\section*{Premises and notation}

I obtain the coupled-perturbed Hartree--Fock (CPHF) equations for an unrestricted (UHF) determinant by expanding its energy to second order in orbital rotations. I use atomic units and four premises, which fix the range of validity.

\begin{enumerate}
\item The unperturbed Hamiltonian is nonrelativistic, with clamped nuclei. It consists of a spin-independent one-electron operator $h$ and the Coulomb repulsion of the electrons.
\item The spin orbitals are real linear combinations of a finite set of real spatial functions times the spin functions $\alpha$ and $\beta$. The spatial set is the same for both spins and does not depend on the perturbation.
\item The perturbation is a static one-electron operator $\lambda V$ with a real symmetric matrix, and it may act on spin. For a uniform electric field $\mathcal E$ along $z$ I have $\lambda=\mathcal E$ and $V=z$, since the electron has charge $-1$.
\item The reference is a single determinant whose energy $E_0$ is stationary at $\lambda=0$. It has $N_\alpha$ orbitals of spin $\alpha$ and $N_\beta$ of spin $\beta$, so that $M_S=(N_\alpha-N_\beta)/2$. The spatial orbitals of the two spins may differ.
\end{enumerate}

The indices $i,j$ denote occupied, $a,b$ virtual and $p,q,r,s$ arbitrary orthonormal spin orbitals. With $x$ standing for position and spin, the two-electron integrals are
\begin{equation}
(pq|rs)=\iint \phi_p(x_1)\phi_q(x_1)\,\frac{1}{r_{12}}\,\phi_r(x_2)\phi_s(x_2)\,dx_1\,dx_2 .
\end{equation}
Because the orbitals are real, an integral is unchanged by $p\leftrightarrow q$, by $r\leftrightarrow s$ and by the interchange of the two pairs.

\section*{The energy to second order}

A determinant is specified by the projector $D$ on its occupied space. Its energy is
\begin{equation}\label{eq:energy}
E[D]=\operatorname{tr}\bigl[(h+\lambda V)D\bigr]+\tfrac12\operatorname{tr}\bigl(D\,G[D]\bigr),
\qquad
G[D]_{pq}=\sum_{rs}\bigl[(pq|rs)-(ps|rq)\bigr]D_{rs}.
\end{equation}
In the determinant's own orbitals the second trace becomes $\sum_{ij}[(ii|jj)-(ij|ji)]$, so this is the Slater--Condon energy, written in a form that holds in any orthonormal basis. The map $G$ is linear, and the interchange of pairs gives $\operatorname{tr}(D\,G[D'])=\operatorname{tr}(D'G[D])$. For a change $\Delta$ of the reference projector $D_0$ it follows that
\begin{equation}\label{eq:shift}
E[D_0+\Delta]=E_0+\lambda\operatorname{tr}(VD_0)+\operatorname{tr}\bigl[(F+\lambda V)\Delta\bigr]+\tfrac12\operatorname{tr}\bigl(\Delta\,G[\Delta]\bigr),
\end{equation}
where $F=h+G[D_0]$ is the unperturbed Fock matrix.

To keep the orbitals orthonormal I write $\phi'_p=\sum_q\phi_q\,(e^{\kappa})_{qp}$ with a real antisymmetric $\kappa$. Rotations within the occupied space or within the virtual space leave $D_0$ unchanged, so I take $\kappa_{ai}=-\kappa_{ia}$ as the independent parameters and set the other blocks to zero. Then
\begin{equation}
D=e^{\kappa}D_0e^{-\kappa}=D_0+D_1+D_2+\dots,\qquad
D_1=[\kappa,D_0],\qquad D_2=\tfrac12[\kappa,D_1].
\end{equation}
Since $D_0$ is the unit matrix on the occupied space and zero elsewhere, the nonzero elements are
\begin{equation}
(D_1)_{ai}=(D_1)_{ia}=\kappa_{ai},\qquad
(D_2)_{ab}=\sum_i\kappa_{ai}\kappa_{bi},\qquad
(D_2)_{ij}=-\sum_a\kappa_{ai}\kappa_{aj}.
\end{equation}

At $\lambda=0$ the first-order term of \eqref{eq:shift} is $\operatorname{tr}(FD_1)=2\sum_{ai}F_{ai}\kappa_{ai}$. Premise 4 therefore means $F_{ai}=0$, or equivalently $[F,D_0]=0$. The matrix $F$ conserves spin because $h$ and $D_0$ do. I can thus diagonalise its occupied and virtual blocks for each spin separately, which gives canonical orbitals with $F_{pq}=\varepsilon_p\delta_{pq}$.

Two terms are quadratic in $\kappa$. The first comes from $D_2$:
\begin{equation}
\operatorname{tr}(FD_2)=\sum_{ai}(\varepsilon_a-\varepsilon_i)\,\kappa_{ai}^2 .
\end{equation}
The second is $\tfrac12\operatorname{tr}(D_1G[D_1])=\sum_{ai}\kappa_{ai}\,G[D_1]_{ai}$, where the equal contributions of the $ai$ and $ia$ blocks cancel the factor $\tfrac12$. In $G[D_1]_{ai}$ the pair $rs$ takes the values $bj$ and $jb$:
\begin{equation}\label{eq:G1}
\begin{aligned}
G[D_1]_{ai}&=\sum_{bj}\bigl[(ai|bj)-(aj|bi)+(ai|jb)-(ab|ji)\bigr]\kappa_{bj}\\
&=\sum_{bj}\bigl[2(ai|bj)-(ab|ij)-(aj|ib)\bigr]\kappa_{bj}.
\end{aligned}
\end{equation}
I define
\begin{equation}
A_{ai,bj}=\delta_{ab}\delta_{ij}(\varepsilon_a-\varepsilon_i)+(ai|bj)-(ab|ij),\qquad
B_{ai,bj}=(ai|bj)-(aj|ib),
\end{equation}
and write $M=A+B$, a real symmetric matrix. Up to terms of third order in $\kappa$ and $\lambda$ together,
\begin{equation}\label{eq:quad}
E=E_0+\lambda\operatorname{tr}(VD_0)+2\lambda\sum_{ai}V_{ai}\kappa_{ai}+\sum_{ai,bj}\kappa_{ai}M_{ai,bj}\kappa_{bj}.
\end{equation}

\section*{The response equations}

I require the energy to remain stationary when the perturbation is on, and put $\kappa_{ai}=\lambda U_{ai}+O(\lambda^2)$. Differentiating \eqref{eq:quad} with respect to $\kappa_{ai}$ and collecting the terms linear in $\lambda$ gives the CPHF equations in spin orbitals,
\begin{equation}\label{eq:cphf}
\sum_{bj}M_{ai,bj}U_{bj}=-V_{ai}.
\end{equation}
On inserting the solution in \eqref{eq:quad}, the last term cancels half of the term before it, so the coefficient of $\lambda^2$ is $\sum_{ai}V_{ai}U_{ai}$. I define the static polarizability by $E=E_0-\mu_z\mathcal E-\tfrac12\alpha_{zz}\mathcal E^2+\dots$, with $\mu_z$ the permanent dipole moment, and find
\begin{equation}\label{eq:pol}
\alpha_{zz}=-2\sum_{ai}z_{ai}U_{ai}.
\end{equation}

\section*{Summing over spin}

An integral $(pq|rs)$ vanishes unless $p$ and $q$ have the same spin and $r$ and $s$ have the same spin. I call a pair $ai$ spin-conserving if its two spins agree and spin-flipping otherwise. The three integrals in $M$ then obey these rules:
\begin{itemize}
\item $(ai|bj)$ needs both pairs to be spin-conserving, with no condition between the spin of one pair and that of the other.
\item $(ab|ij)$ needs $a$ to have the spin of $b$ and $i$ that of $j$. The pairs are both conserving with the same spin, or both flip in the same direction.
\item $(aj|ib)$ needs $a$ to have the spin of $j$ and $i$ that of $b$. The pairs are both conserving with the same spin, or they flip in opposite directions.
\end{itemize}
None of the three connects a conserving pair with a flipping pair, so $M$ splits into two blocks.

From here on the indices label spatial orbitals, and $\sigma,\tau$ label spins. The spin-conserving block is
\begin{equation}\label{eq:uhf}
\begin{aligned}
(A+B)_{ai\sigma,bj\tau}={}&\delta_{\sigma\tau}\delta_{ab}\delta_{ij}(\varepsilon_{a\sigma}-\varepsilon_{i\sigma})+2(a_\sigma i_\sigma|b_\tau j_\tau)\\
&-\delta_{\sigma\tau}\bigl[(a_\sigma b_\sigma|i_\sigma j_\sigma)+(a_\sigma j_\sigma|i_\sigma b_\sigma)\bigr],
\end{aligned}
\end{equation}
and the unrestricted CPHF equations are
\begin{equation}\label{eq:ucphf}
\sum_{\tau=\alpha,\beta}\sum_{bj}(A+B)_{ai\sigma,bj\tau}\,U^{\tau}_{bj}=-V^{\sigma}_{ai}.
\end{equation}
For $\sigma\neq\tau$ the one surviving term is $2(a_\sigma i_\sigma|b_\tau j_\tau)$. The two spins are therefore coupled through the Coulomb term alone: each spin feels the electrostatic potential of the first-order density $2\sum_{bj}U^\tau_{bj}\,\phi_{b\tau}\phi_{j\tau}$ of the other.

For the spin-flip block I mark $\beta$ orbitals with a bar and leave $\alpha$ orbitals unmarked. The pair $\bar a i$ is a flip from $\alpha$ to $\beta$, and $a\bar\imath$ is the reverse. The rules give
\begin{equation}\label{eq:flip}
\begin{aligned}
M_{\bar a i,\bar b j}&=\delta_{ab}\delta_{ij}(\varepsilon_{\bar a}-\varepsilon_i)-(\bar a\bar b|ij),\\
M_{a\bar\imath,b\bar\jmath}&=\delta_{ab}\delta_{ij}(\varepsilon_a-\varepsilon_{\bar\imath})-(ab|\bar\imath\bar\jmath),\\
M_{\bar a i,b\bar\jmath}&=-(\bar a\bar\jmath|ib).
\end{aligned}
\end{equation}
A perturbation that conserves spin, such as the electric field, has no source term in this block. Zero spin-flip amplitudes then solve that part of \eqref{eq:cphf}, and the sum \eqref{eq:pol} runs over the conserving pairs of both spins. If the matrix \eqref{eq:uhf} is nonsingular, \eqref{eq:ucphf} fixes their amplitudes uniquely.

\section*{The closed-shell limit}

Let $N_\alpha=N_\beta$, with the same occupied spatial orbitals for both spins. The two Fock matrices are then equal, and I choose the same canonical orbitals for both. Equations \eqref{eq:ucphf} take the form
\begin{equation}
\begin{pmatrix}P&Q\\Q&P\end{pmatrix}
\begin{pmatrix}U^\alpha\\U^\beta\end{pmatrix}
=-\begin{pmatrix}V^\alpha\\V^\beta\end{pmatrix},
\end{equation}
where $Q_{ai,bj}=2(ai|bj)$ and $P$ is \eqref{eq:uhf} at $\sigma=\tau$. Adding and subtracting the two rows decouples them:
\begin{equation}\label{eq:st}
{}^1M\,(U^\alpha+U^\beta)=-(V^\alpha+V^\beta),\qquad
{}^3M\,(U^\alpha-U^\beta)=-(V^\alpha-V^\beta),
\end{equation}
with ${}^1M=P+Q$ and ${}^3M=P-Q$, that is,
\begin{equation}
\begin{aligned}
{}^1M_{ai,bj}&=\delta_{ab}\delta_{ij}(\varepsilon_a-\varepsilon_i)+4(ai|bj)-(ab|ij)-(aj|ib),\\
{}^3M_{ai,bj}&=\delta_{ab}\delta_{ij}(\varepsilon_a-\varepsilon_i)-(ab|ij)-(aj|ib).
\end{aligned}
\end{equation}
These are the singlet and triplet equations. In terms of creation and annihilation operators, the sum of the amplitudes multiplies $c^\dagger_{a\alpha}c_{i\alpha}+c^\dagger_{a\beta}c_{i\beta}$, which commutes with the total spin and makes a singlet from the closed shell. The difference multiplies $c^\dagger_{a\alpha}c_{i\alpha}-c^\dagger_{a\beta}c_{i\beta}$, which is the zero component of a spin vector and makes a triplet.

For an electric field $V^\alpha=V^\beta=z$. If both matrices are nonsingular, \eqref{eq:st} gives $U^\alpha=U^\beta=-({}^1M)^{-1}z$, with $z$ the column of the elements $z_{ai}$. Summing \eqref{eq:pol} over the two spins yields the restricted result
\begin{equation}
\alpha_{zz}=4\,z^{\mathsf T}({}^1M)^{-1}z .
\end{equation}
A perturbation with $V^\alpha=-V^\beta$ drives the triplet equation instead.

The spin-flip block \eqref{eq:flip} also has two equal diagonal blocks in this limit, and the same addition and subtraction apply. The combination $U_{\bar a i}+U_{a\bar\imath}$ is governed by ${}^3M$ again. The combination $U_{\bar a i}-U_{a\bar\imath}$ is governed by the matrix that differs from ${}^3M$ in the sign of $(aj|ib)$.

\section*{The zero mode of the spin-flip block}

Let $K=-2\mathrm i s_y$, where $s_y$ is the one-electron spin component. This real antisymmetric operator sends $\alpha$ to $\beta$ and $\beta$ to $-\alpha$. By premise 2, the spin rotation $R=e^{\theta K}$ maps the orbital space onto itself. It commutes with $h$, and it leaves every spin-summed product of two orbitals unchanged, so $G[RDR^{\mathsf T}]=R\,G[D]\,R^{\mathsf T}$. The rotated projector $D(\theta)=RD_0R^{\mathsf T}$ therefore satisfies
\begin{equation}
\bigl[h+G[D(\theta)],\,D(\theta)\bigr]=R\,[F,D_0]\,R^{\mathsf T}=0
\end{equation}
for every $\theta$. I differentiate at $\theta=0$. The derivative $D'=[K,D_0]$ has the form of $D_1$, with the spin-orbital elements $W_{ai}=K_{ai}$ in place of $\kappa_{ai}$, and it obeys $[F,D']+[G[D'],D_0]=0$. By \eqref{eq:G1}, the $ai$ element of this relation is
\begin{equation}
(\varepsilon_a-\varepsilon_i)W_{ai}+G[D']_{ai}=(MW)_{ai}=0 .
\end{equation}
Since $K$ reverses the spin, $W$ lies in the spin-flip block. Its components are spatial overlaps:
\begin{equation}\label{eq:mode}
W_{\bar a i}=\langle\bar a|i\rangle,\qquad W_{a\bar\imath}=-\langle a|\bar\imath\rangle .
\end{equation}

It remains to decide when $W$ is nonzero. I put $\Omega=\sum_{ij}\langle i|\bar\jmath\rangle^2$. The occupied and virtual orbitals of either spin together span the whole spatial set, so
\begin{equation}
\sum_{ai}\langle\bar a|i\rangle^2=N_\alpha-\Omega,\qquad
\sum_{ai}\langle a|\bar\imath\rangle^2=N_\beta-\Omega .
\end{equation}
Both sums are nonnegative, hence $\Omega\le\min(N_\alpha,N_\beta)$ and
\begin{equation}\label{eq:norm}
\|W\|^2=N_\alpha+N_\beta-2\Omega\;\ge\;2|M_S| .
\end{equation}
The spin-flip block thus has a zero mode whenever $M_S\neq0$. This condition is sufficient but not necessary. The norm vanishes if and only if $\Omega=N_\alpha=N_\beta$, which means that the two occupied spaces coincide, so a determinant with $M_S=0$ and different occupied spaces has the zero mode too.

Because $M$ is symmetric, \eqref{eq:cphf} can be solved only if the source is orthogonal to $W$. The electric field meets this condition, since it has no spin-flip elements. For the transverse spin perturbation $V=s_x$ the elements are $V_{\bar a i}=\tfrac12\langle\bar a|i\rangle$ and $V_{a\bar\imath}=\tfrac12\langle a|\bar\imath\rangle$, and
\begin{equation}
W^{\mathsf T}V=\tfrac12\bigl[(N_\alpha-\Omega)-(N_\beta-\Omega)\bigr]=M_S .
\end{equation}
For $M_S\neq0$ this perturbation therefore has no first-order solution about the given reference.

\section*{The polarizability of the Li atom in a three-function model}

I take nuclear charge $Z=3$, $N_\alpha=2$ and $N_\beta=1$. The basis consists of three normalised Slater functions of types $1s$, $2s$ and $2p_z$, numbered $\mu=1,2,3$:
\begin{equation}
\chi_\mu=C_\mu r^{n_\mu-1}e^{-\zeta_\mu r}Y_{l_\mu0},\qquad
C_\mu^2=\frac{(2\zeta_\mu)^{2n_\mu+1}}{(2n_\mu)!}.
\end{equation}
The exponents are assumed model parameters, $\zeta_1=2.7$, $\zeta_2=0.65$ and $\zeta_3=0.5$ in inverse bohr, and all numbers below belong to this model. With $h=-\tfrac12\nabla^2-Z/r$, radial integration gives the overlap $S_{12}$ and the nonzero one-electron elements:
\begin{equation}
\begin{gathered}
S_{12}=\frac{6C_1C_2}{(\zeta_1+\zeta_2)^4},\qquad
h_{12}=-\frac{\zeta_1^2}{2}S_{12}+\frac{2(\zeta_1-Z)C_1C_2}{(\zeta_1+\zeta_2)^3},\\
h_{11}=\frac{\zeta_1^2}{2}-Z\zeta_1,\qquad
h_{22}=\frac{\zeta_2^2}{6}-\frac{Z\zeta_2}{2},\qquad
h_{33}=\frac{\zeta_3^2}{2}-\frac{Z\zeta_3}{2},\\
z_{\mu3}=\frac{C_\mu C_3\,(n_\mu+3)!}{\sqrt3\,(\zeta_\mu+\zeta_3)^{n_\mu+4}}\qquad(\mu=1,2).
\end{gathered}
\end{equation}
For $(\mu\nu|\mu'\nu')$ I use the multipole expansion of $1/r_{12}$. I put $m=n_\mu+n_\nu$ and $\eta=\zeta_\mu+\zeta_\nu$, with primes for the second pair. Writing the smaller radius as $t$ times the larger and integrating over the larger gives
\begin{equation}
I_k=C_\mu C_\nu C_{\mu'}C_{\nu'}\,(m+m')!\int_0^1\left[\frac{t^{m'+k}}{(\eta+\eta't)^{m+m'+1}}+\frac{t^{m+k}}{(\eta'+\eta t)^{m+m'+1}}\right]dt .
\end{equation}
The angular integrations give $I_0$ for the types $(ss|ss)$ and $(ss|pp)$, $I_1/3$ for $(sp|sp)$, and $I_0+4I_2/25$ for $(pp|pp)$. Integrals with an odd number of $p$ functions vanish by parity.

In the reference the two $\alpha$ electrons fill the two-dimensional $s$ space, which fixes their Coulomb operator $J_\alpha$. The single $\beta$ electron has no exchange partner, so its orbital $\overline{1s}$ is the lowest eigenvector of $h+J_\alpha$ in that space. Its orthogonal complement there is the virtual orbital $\overline{2s}$. Parity removes all Fock elements between $s$ and $p$ orbitals, so this determinant is stationary. Its energy is $E_0=-7.4183$ hartree. Diagonalising $F$ gives, in hartree,
\begin{equation}
\begin{gathered}
\varepsilon_{1s}=-2.4615,\qquad \varepsilon_{2s}=-0.1947,\qquad \varepsilon_{2p}=0.0326,\\
\varepsilon_{\overline{1s}}=-2.4439,\qquad \varepsilon_{\overline{2s}}=0.0380,\qquad \varepsilon_{\overline{2p}}=0.0748.
\end{gathered}
\end{equation}
I choose each orbital to have a positive coefficient on the Slater function of the same name.

The conserving pair $\overline{1s}\to\overline{2s}$ has even parity. It decouples from the odd pairs, has no source and has a positive diagonal element, so its amplitude is zero. For the odd pairs, in the order $1s\to2p$, $2s\to2p$, $\overline{1s}\to\overline{2p}$, equations \eqref{eq:uhf} and \eqref{eq:ucphf} read
\begin{equation}
\begin{pmatrix}
2.2464 & 0.0055 & 0.0036\\
0.0055 & 0.0670 & 0.0085\\
0.0036 & 0.0085 & 2.2709
\end{pmatrix}U
=-\begin{pmatrix}0.1133\\ 2.4246\\ 0.1184\end{pmatrix},
\qquad
U=\begin{pmatrix}0.037\\ -36.190\\ 0.084\end{pmatrix}.
\end{equation}
The matrix is positive definite, and \eqref{eq:pol} gives
\begin{equation}
\alpha_{zz}=175.5\ \text{a.u.},
\end{equation}
a polarizability volume of $26.0$~\AA$^3$. As a check I rotate the orbitals with $\kappa=\mathcal EU$ at $\mathcal E=0.0001$ a.u. and evaluate the unexpanded energy \eqref{eq:energy}. The quotient $-2(E-E_0)/\mathcal E^2$ is $175.5$ a.u.

Keeping just the orbital-energy differences in \eqref{eq:uhf} would give $51.8$ a.u., less than half the coupled value. The valence diagonal element shows why. The gap $\varepsilon_{2p}-\varepsilon_{2s}=0.2273$ is lowered by $(2p\,2p|2s\,2s)=0.2025$ and raised by $(2p\,2s|2p\,2s)=0.0422$, which leaves $0.0670$ hartree.

The polarizability rises ever more steeply, from 51.8 a.u. at $g=0$ to the CPHF value of 175.5 a.u. at $g=1$, when I multiply the two-electron integrals in \eqref{eq:uhf} by a factor $g$ and hold the orbitals and their energies fixed. The curve for all three odd pairs is almost indistinguishable from that for the valence pair $2s\to2p$ alone. The rise thus reflects the shrinking valence diagonal element, which would vanish at $g=1.42$.

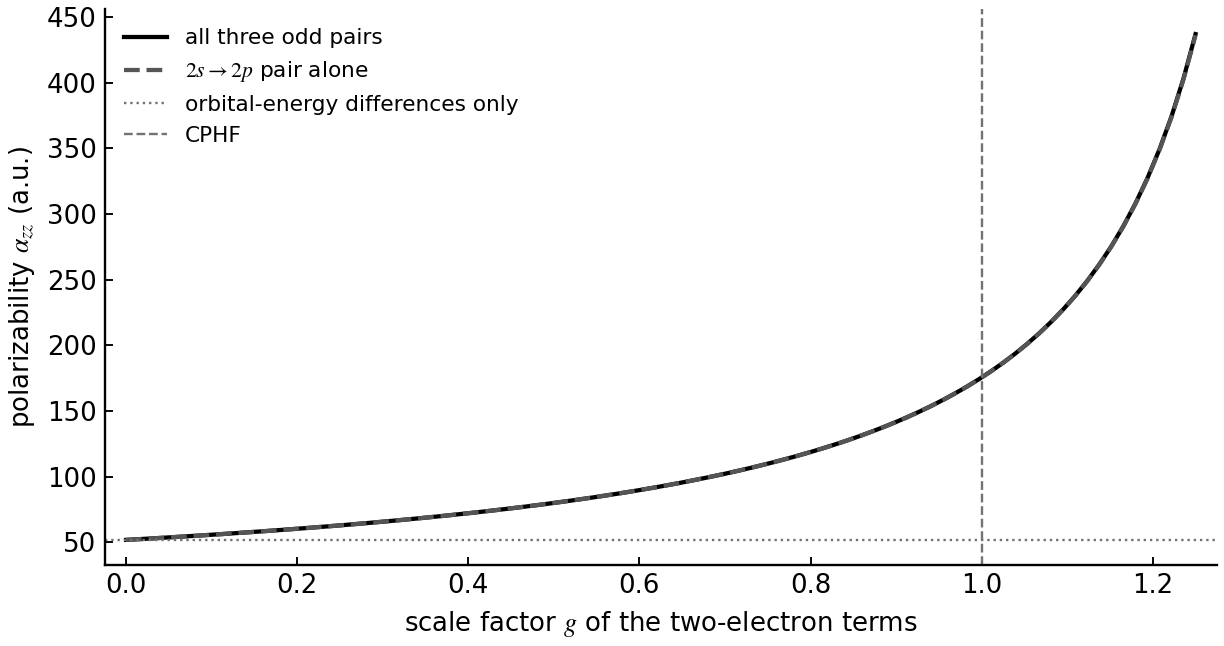

The Coulomb coupling between the spins decides the sign of the $\beta$ response. Without it the third amplitude would be $-0.052$. With it, the displaced $2s$ electron adds $-0.309$ to the left side of the third equation, which exceeds the source in magnitude. The amplitude changes sign, and the $\beta$ electron contributes $-0.020$ a.u. to $\alpha_{zz}$.

The even-parity part of the spin-flip block \eqref{eq:flip} contains the pairs $1s\to\overline{2s}$ and $2s\to\overline{2s}$. Its matrix and the vector \eqref{eq:mode} are
\begin{equation}
\begin{pmatrix}
2.1706 & 0.0046\\
0.0046 & 0.000010
\end{pmatrix},
\qquad
W=\begin{pmatrix}-0.0021\\ 1.0000\end{pmatrix}.
\end{equation}
The eigenvalues are zero, with eigenvector $W$, and $2.1706$ hartree. The occupied $\beta$ orbital lies in the occupied $\alpha$ space, so $\Omega=1$ and $\|W\|^2=1=2M_S$, the lower bound in \eqref{eq:norm}. The electric field has no component along $W$, and the polarizability is finite although the full matrix $M$ is singular.